# Compton scattering of linearly polarised photons in a model plastic scintillator

## Problem

A beam of photons of energy $\hbar\omega$ = 60 keV travels along $z$ and is fully linearly polarised along $x$. It delivers $\dot N$ = 10⁷ photons per second to a model plastic scintillator of length $L$ = 2 mm and assumed electron density $n_e$ = 3 × 10²³ cm⁻³. The polar angle $\theta$ is measured from $z$ and the azimuth $\phi$ from $x$. Two detectors stand at $\theta=\pi/2$, one at $\phi=0$ and one at $\phi=\pi/2$. Each subtends $\Delta\Omega$ = 0.01 sr and counts every photon that reaches it, whatever its polarisation.

Treat the electrons as free, unpolarised and at rest, and work at tree level. Assume single scattering without attenuation, and take the cross section at the centre of each detector. Use $mc^2$ = 511.0 keV and $r_e=\alpha\hbar/(mc)$ = 2.818 × 10⁻¹³ cm.

**(a)** Derive $d\sigma/d\Omega$ for given linear polarisations of the incident and scattered photons.

**(b)** Sum over the final polarisation. Find the scattered photon energy, the recoil energy and the two count rates.

**(c)** Find the degree of linear polarisation that an unpolarised beam acquires on scattering, and evaluate it at $\theta=\pi/2$.

**(d)** A beam of the same energy, partially polarised along $x$, gives a count ratio $\rho=\dot N_{\phi=\pi/2}/\dot N_{\phi=0}$ = 2. Find its degree of polarisation.

## Solution

### (a) The polarised cross section

**Conventions.** In the derivation $\hbar=c=1$, $e^2=4\pi\alpha$, the metric is $(+,-,-,-)$ and $\bar uu=2m$. A hat denotes contraction with the Dirac matrices, $\hat q=\gamma^\mu q_\mu$, so that $\hat q\hat r+\hat r\hat q=2q\cdot r$. The momenta are

$$p=(m,\mathbf 0),\qquad k=\omega(1,\mathbf e_z),\qquad k'=\omega'(1,\mathbf n),\qquad p'=p+k-k'.$$

The polarisation vectors $\epsilon=(0,\boldsymbol\epsilon)$ and $\epsilon'=(0,\boldsymbol\epsilon')$ are real and transverse:

$$\epsilon^2=\epsilon'^2=-1,\qquad \epsilon\cdot k=\epsilon'\cdot k'=\epsilon\cdot p=\epsilon'\cdot p=0.$$

Write $a=p\cdot k=m\omega$ and $b=p\cdot k'=m\omega'$.

**Kinematics.** The condition $p'^2=m^2$ gives $m(\omega-\omega')=\omega\omega'(1-\cos\theta)$, or

$$\eta\equiv\frac{\omega'}{\omega}=\frac{1}{1+(\omega/m)(1-\cos\theta)}.\tag{1}$$

Squaring $p'-k=p-k'$ gives $p'\cdot k=b$. Transversality gives $p'\cdot\epsilon'=k\cdot\epsilon'$.

**Amplitude.** The two tree diagrams, with absorption before and after emission, give

$$\mathcal M=-e^2\,\bar u(p')\left[\frac{\hat\epsilon'(\hat p+\hat k+m)\hat\epsilon}{2a}-\frac{\hat\epsilon(\hat p-\hat k'+m)\hat\epsilon'}{2b}\right]u(p).$$

Since $\hat p$ anticommutes with $\hat\epsilon$, the Dirac equation gives $(\hat p+m)\hat\epsilon\,u=\hat\epsilon(m-\hat p)u=0$, and likewise for $\hat\epsilon'$. Hence

$$\mathcal M=e^2\,\bar u(p')\left[\frac{\Gamma_1}{2a}+\frac{\Gamma_2}{2b}\right]u(p),\qquad \Gamma_1=\hat\epsilon'\hat\epsilon\hat k,\quad \Gamma_2=\hat\epsilon\hat\epsilon'\hat k'.$$

Averaging over the initial electron spin and summing over the final one gives

$$\overline{|\mathcal M|^2}=\frac{e^4}{8}\left[\frac{T_{11}}{a^2}+\frac{T_{22}}{b^2}+\frac{2T_{12}}{ab}\right],\qquad T_{ij}=\mathrm{Tr}\big[(\hat p'+m)\Gamma_i(\hat p+m)\bar\Gamma_j\big].\tag{2}$$

Here $\bar\Gamma_j$ is $\Gamma_j$ with its factors in reverse order. The equality $T_{21}=T_{12}$ holds because reversing a product of Dirac matrices leaves its trace unchanged.

**Direct terms.** Use in turn $\hat k(\hat p+m)\hat k=2a\hat k$, $\hat\epsilon\hat k\hat\epsilon=\hat k$ and $\hat\epsilon'\hat k\hat\epsilon'=\hat k+2(k\cdot\epsilon')\hat\epsilon'$. With $\mathrm{Tr}(\hat q\hat r)=4q\cdot r$,

$$T_{11}=8a\big[b+2(k\cdot\epsilon')^2\big].$$

The exchange $k\leftrightarrow-k'$, $\epsilon\leftrightarrow\epsilon'$ leaves $p'$ unchanged and sends $a\leftrightarrow-b$ and $\Gamma_1\to-\Gamma_2$. Therefore

$$T_{22}=8b\big[a-2(k'\cdot\epsilon)^2\big].$$

**Interference term.** Split $\hat p'+m=(\hat p+m)+\hat k-\hat k'$ in $T_{12}$.

- The factor $\hat p+m$ commutes with $\hat\epsilon'\hat\epsilon$. With $(\hat p+m)\hat k(\hat p+m)=2a(\hat p+m)$ and $(\hat\epsilon'\hat\epsilon)^2=2(\epsilon\cdot\epsilon')\hat\epsilon'\hat\epsilon-1$, the first part is $8ab[2(\epsilon\cdot\epsilon')^2-1]$.
- With $\hat k\hat\epsilon'\hat\epsilon\hat k=-2(k\cdot\epsilon')\hat k\hat\epsilon$, the second part is $-2(k\cdot\epsilon')\,\mathrm{Tr}(\hat k\hat p\hat k'\hat\epsilon')=-8b(k\cdot\epsilon')^2$.
- With $\hat k'\hat\epsilon'\hat\epsilon\hat k'=-2(k'\cdot\epsilon)\hat\epsilon'\hat k'$, the third part is $2(k'\cdot\epsilon)\,\mathrm{Tr}(\hat k'\hat\epsilon\hat k\hat p)=8a(k'\cdot\epsilon)^2$.

Thus

$$T_{12}=8ab\big[2(\epsilon\cdot\epsilon')^2-1\big]-8b(k\cdot\epsilon')^2+8a(k'\cdot\epsilon)^2.$$

In (2) the terms in $(k\cdot\epsilon')^2$ and $(k'\cdot\epsilon)^2$ cancel, leaving

$$\overline{|\mathcal M|^2}=e^4\left[\eta+\frac1\eta-2+4(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2\right].$$

**Phase space.** The flux factor is $4m\omega$. Integration over the electron momentum sets $E'=(m^2+\omega^2+\omega'^2-2\omega\omega'\cos\theta)^{1/2}$ and leaves

$$d\sigma=\frac{\overline{|\mathcal M|^2}}{4m\omega}\,\frac{\omega'^2\,d\omega'\,d\Omega}{(2\pi)^3\,2\omega'\,2E'}\;2\pi\,\delta(\omega'+E'-m-\omega).$$

At the zero of the delta function's argument, (1) gives

$$\frac{\partial(\omega'+E')}{\partial\omega'}=\frac{m+\omega(1-\cos\theta)}{E'}=\frac{m\omega}{\omega'E'}.$$

Hence $d\sigma/d\Omega=\eta^2\,\overline{|\mathcal M|^2}/(64\pi^2m^2)$. With $e^4=16\pi^2\alpha^2$ and $r_e=\alpha/m$, this is the Klein–Nishina formula for linearly polarised photons:

$$\boxed{\frac{d\sigma}{d\Omega}=\frac{r_e^2}{4}\left(\frac{\omega'}{\omega}\right)^2\left[\frac{\omega'}{\omega}+\frac{\omega}{\omega'}-2+4(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2\right]}\tag{3}$$

It holds at tree level for a free, unpolarised electron initially at rest, with the final electron spin unobserved.

### (b) Energies and count rates

The two final polarisations and $\mathbf n$ form an orthonormal basis, so

$$\sum_{\epsilon'}(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2=1-(\boldsymbol\epsilon\cdot\mathbf n)^2=1-\sin^2\theta\cos^2\phi.$$

The other terms in the bracket of (3) are doubled by the sum. With $A=\eta+1/\eta$,

$$\boxed{\frac{d\sigma}{d\Omega}=\frac{r_e^2}{2}\,\eta^2\big[A-2\sin^2\theta\cos^2\phi\big]}\tag{4}$$

In ordinary units $\omega/m$ becomes $\hbar\omega/(mc^2)$ = 0.1174. At $\theta=\pi/2$, equation (1) gives $\eta$ = 0.8949, so $A$ = 2.01234.

The scattered photon has energy $\hbar\omega'=\eta\hbar\omega$ = **53.7 keV**. The electron in the scintillator receives the kinetic energy $(1-\eta)\hbar\omega$ = **6.30 keV**.

The prefactor in (4) is $r_e^2\eta^2/2$ = 3.18 × 10⁻²⁶ cm²/sr. The beam meets $n_eL$ = 6.00 × 10²² electrons per cm², and each detector counts at the rate

$$\dot N_\phi=\dot N\,n_eL\,\Delta\Omega\,\frac{d\sigma}{d\Omega},$$

where $\dot N n_eL\,\Delta\Omega$ = 6.00 × 10²⁷ sr cm⁻² s⁻¹.

| Detector | Bracket in (4) | $d\sigma/d\Omega$ (cm²/sr) | Rate (s⁻¹) |
|---|---|---|---|
| $\phi=0$ | $A-2$ = 0.0123 | 3.92 × 10⁻²⁸ | **2.35** |
| $\phi=\pi/2$ | $A$ = 2.01 | 6.40 × 10⁻²⁶ | **384** |

The detector at right angles to the incident polarisation counts faster by the factor $A/(A-2)$ = 163. The rate along the polarisation is proportional to $\eta^2(A-2)=\eta(1-\eta)^2$, which vanishes as $\hbar\omega/(mc^2)\to0$.

### (c) Polarisation acquired by unpolarised light

Let $\boldsymbol\epsilon'$ make an angle $\psi$ with the normal to the scattering plane, so that $\epsilon_z'^2=\sin^2\theta\sin^2\psi$. An unpolarised beam is an equal mixture of polarisations along $x$ and $y$. The average of $(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2$ is therefore $(1-\epsilon_z'^2)/2$, and (3) becomes

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2}{4}\,\eta^2\big[A-2\sin^2\theta\sin^2\psi\big].$$

This is largest at $\psi=0$ and smallest at $\psi=\pi/2$. The degree of linear polarisation is the difference of these two values divided by their sum:

$$\boxed{P=\frac{\sin^2\theta}{\omega'/\omega+\omega/\omega'-\sin^2\theta}}\tag{5}$$

At $\theta=\pi/2$, $P=1/(A-1)$ = **0.9878**, with the polarisation normal to the scattering plane.

Compared with the Thomson limit $\omega'=\omega$, in which the polarisation is complete at $\theta=\pi/2$, recoil lowers $P$ at every angle between the forward and backward directions. The figure shows (5) against $\theta$ in that limit and for $\hbar\omega$ = 60 keV, $mc^2$ and $4mc^2$. The curve for 60 keV nearly coincides with the limit, while at the higher energies the maximum drops and moves to smaller angles.

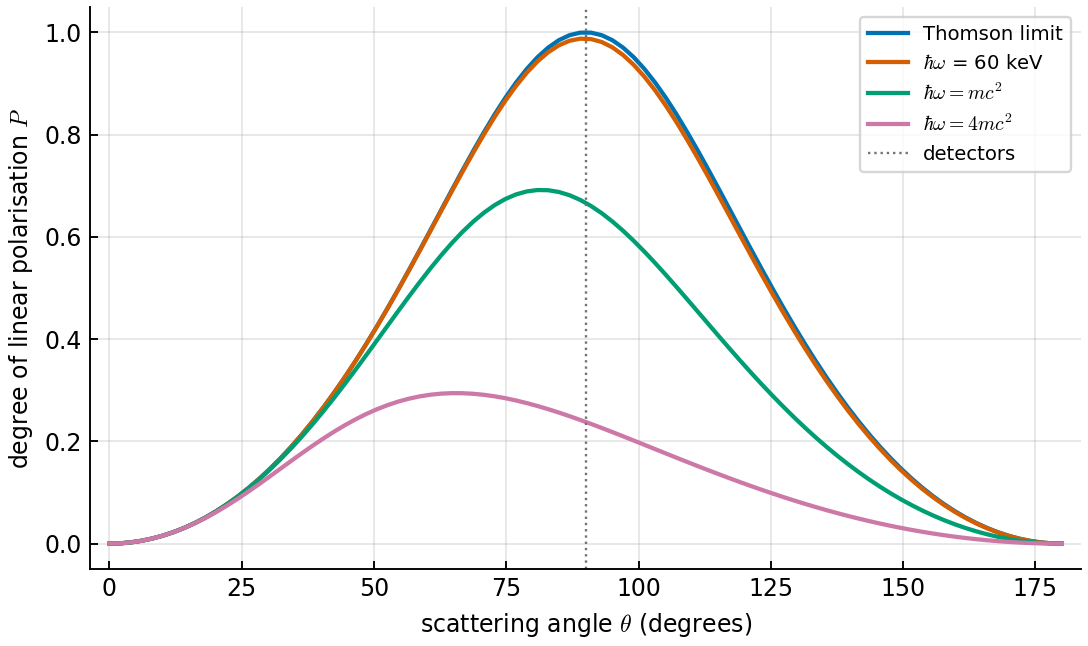

### (d) Polarisation of the partially polarised beam

Using $2\cos^2\phi=1+\cos2\phi$, write (4) as

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2}{2}\,\eta^2\,(A-\sin^2\theta)\,(1-P\cos2\phi).$$

The azimuthal modulation for a fully polarised beam thus equals the $P$ of (5).

A beam with degree of polarisation $\Pi$ along $x$ is a mixture with weights $(1+\Pi)/2$ along $x$ and $(1-\Pi)/2$ along $y$. For the $y$ component $\cos2\phi$ changes sign, so the rate is proportional to $1-\Pi P\cos2\phi$. The common factor $\dot Nn_eL\,\Delta\Omega$ cancels in the ratio of the two rates:

$$\rho=\frac{1+\Pi P}{1-\Pi P},\qquad\text{so}\qquad \Pi=\frac1P\,\frac{\rho-1}{\rho+1}.$$

The count asymmetry is $(\rho-1)/(\rho+1)$ = 0.3333. Dividing by $P$ = 0.9878 gives $\Pi$ = **0.337**, independent of the assumed electron density.